Saturation in a load lock: a wrong attempt and its repair

A load lock holds nitrogen with isopropanol vapour after wafer drying. At what pressure does pump-down saturate the vapour? The first attempt below is wrong; try to catch the faulty line.

Premises

The gas is ideal and uniform, and the part remaining in the chamber expands reversibly and adiabatically with constant g = cp/cv. The vapour keeps its mole fraction until saturation. Its saturation pressure ps obeys the Clausius–Clapeyron law, d ln ps/dT = L/(RT²), with constant molar latent heat L and gas constant R. The saturation ratio S is the vapour's partial pressure divided by ps, and starts at the relative humidity h, with 0 < h < 1.

For initial temperature T₀ and pressure P₀, define

k = (g − 1)/g, y = T₀/T, b = kL/(RT₀),

and require b > 1. Take T₀ = 295 K, P₀ = 100 kPa and h = 0.2. The model mixture has assumed values g = 1.4 and L = 45 kJ/mol, giving b = 5.24.

The wrong attempt

The adiabat and the integrated Clausius–Clapeyron law give

(1) P/P₀ = y^(−1/k),

(2) ps(T)/ps(T₀) = exp[−(b/k)(y − 1)].

Predict: how do these combine into S?

The partial pressure is proportional to P, so

(3) S = h y^(−1/k) exp[(b/k)(y − 1)].

Set S = 1, raise to the power k and rearrange:

(4) (−by) exp(−by) = z, where z = −b exp(−b) h^k.

The Lambert function W(z) solves W exp(W) = z. Take its principal branch:

(5) y = −W₀(z)/b. (Wrong.)

With z = −0.0175, this gives y = 0.00340, T = 8.68 × 10⁴ K and P/P₀ = 4.36 × 10⁸.

The symptom

Predict: on which side of 1 must y lie?

Pumping lowers P, so (1) demands y > 1. The attempt has instead compressed and heated the gas. Moreover, as h → 1 the gas starts saturated and y must tend to 1, yet (5) tends to 0.00544. Substitution into (3) misses the error, because the wrong root does satisfy S = 1.

The faulty line

Line (5) is at fault. Since b > 1 and 0 < h < 1, z lies between −1/e and 0. There W has two real branches, W₀ > −1 and W₋₁ < −1. The principal branch therefore forces y < 1/b < 1.

The mended derivation

Predict: how many roots has S = 1, and where?

From (3),

d(k ln S)/dy = b − 1/y.

Thus S falls to a minimum at y = 1/b and then rises, diverging as y → 0 and as y → ∞. Since S(1) = h < 1, one root lies below 1/b and one above 1. Pump-down reaches the second, where −by < −1. This selects the lower branch:

y = −W₋₁(−b exp(−b) h^k)/b, P/P₀ = y^(−1/k).

By the ideal-gas law, each parcel has then expanded by the volume ratio V/V₀ = y^(1/(g − 1)).

The choice between the two roots of S = 1 shows in the plot of (3) against y, on logarithmic axes with h = 0.2, g = 1.4 and b = 5.24. Pump-down starts at y = 1, S = h and moves to the right, reaching saturation at the W₋₁ root, y = 1.107. The W₀ root, y = 0.00340, lies on the far side of the minimum at y = 1/b = 0.191, where only compression could take the gas.

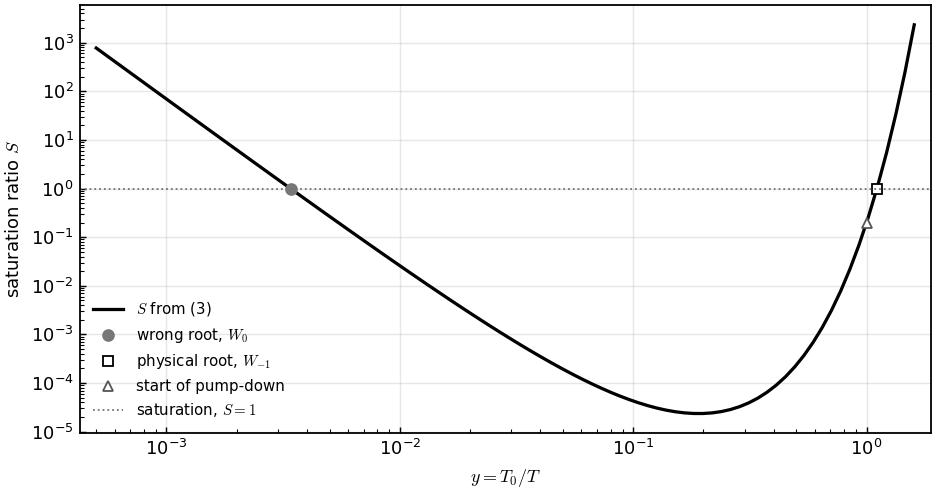

Predict: does the limit h → 1 now work?

It does: W₋₁(−b exp(−b)) = −b for b > 1, so y = 1.

The size of the error

The model saturates at y = 1.107, where T = 266 K, P/P₀ = 0.700 and V/V₀ = 1.29. The principal branch overstates the temperature by a factor of 326 and the pressure by a factor of 6.23 × 10⁸. It places saturation outside the pump-down altogether, whereas the model gas reaches it at 70.0 kPa, with 22.5 % of the gas removed.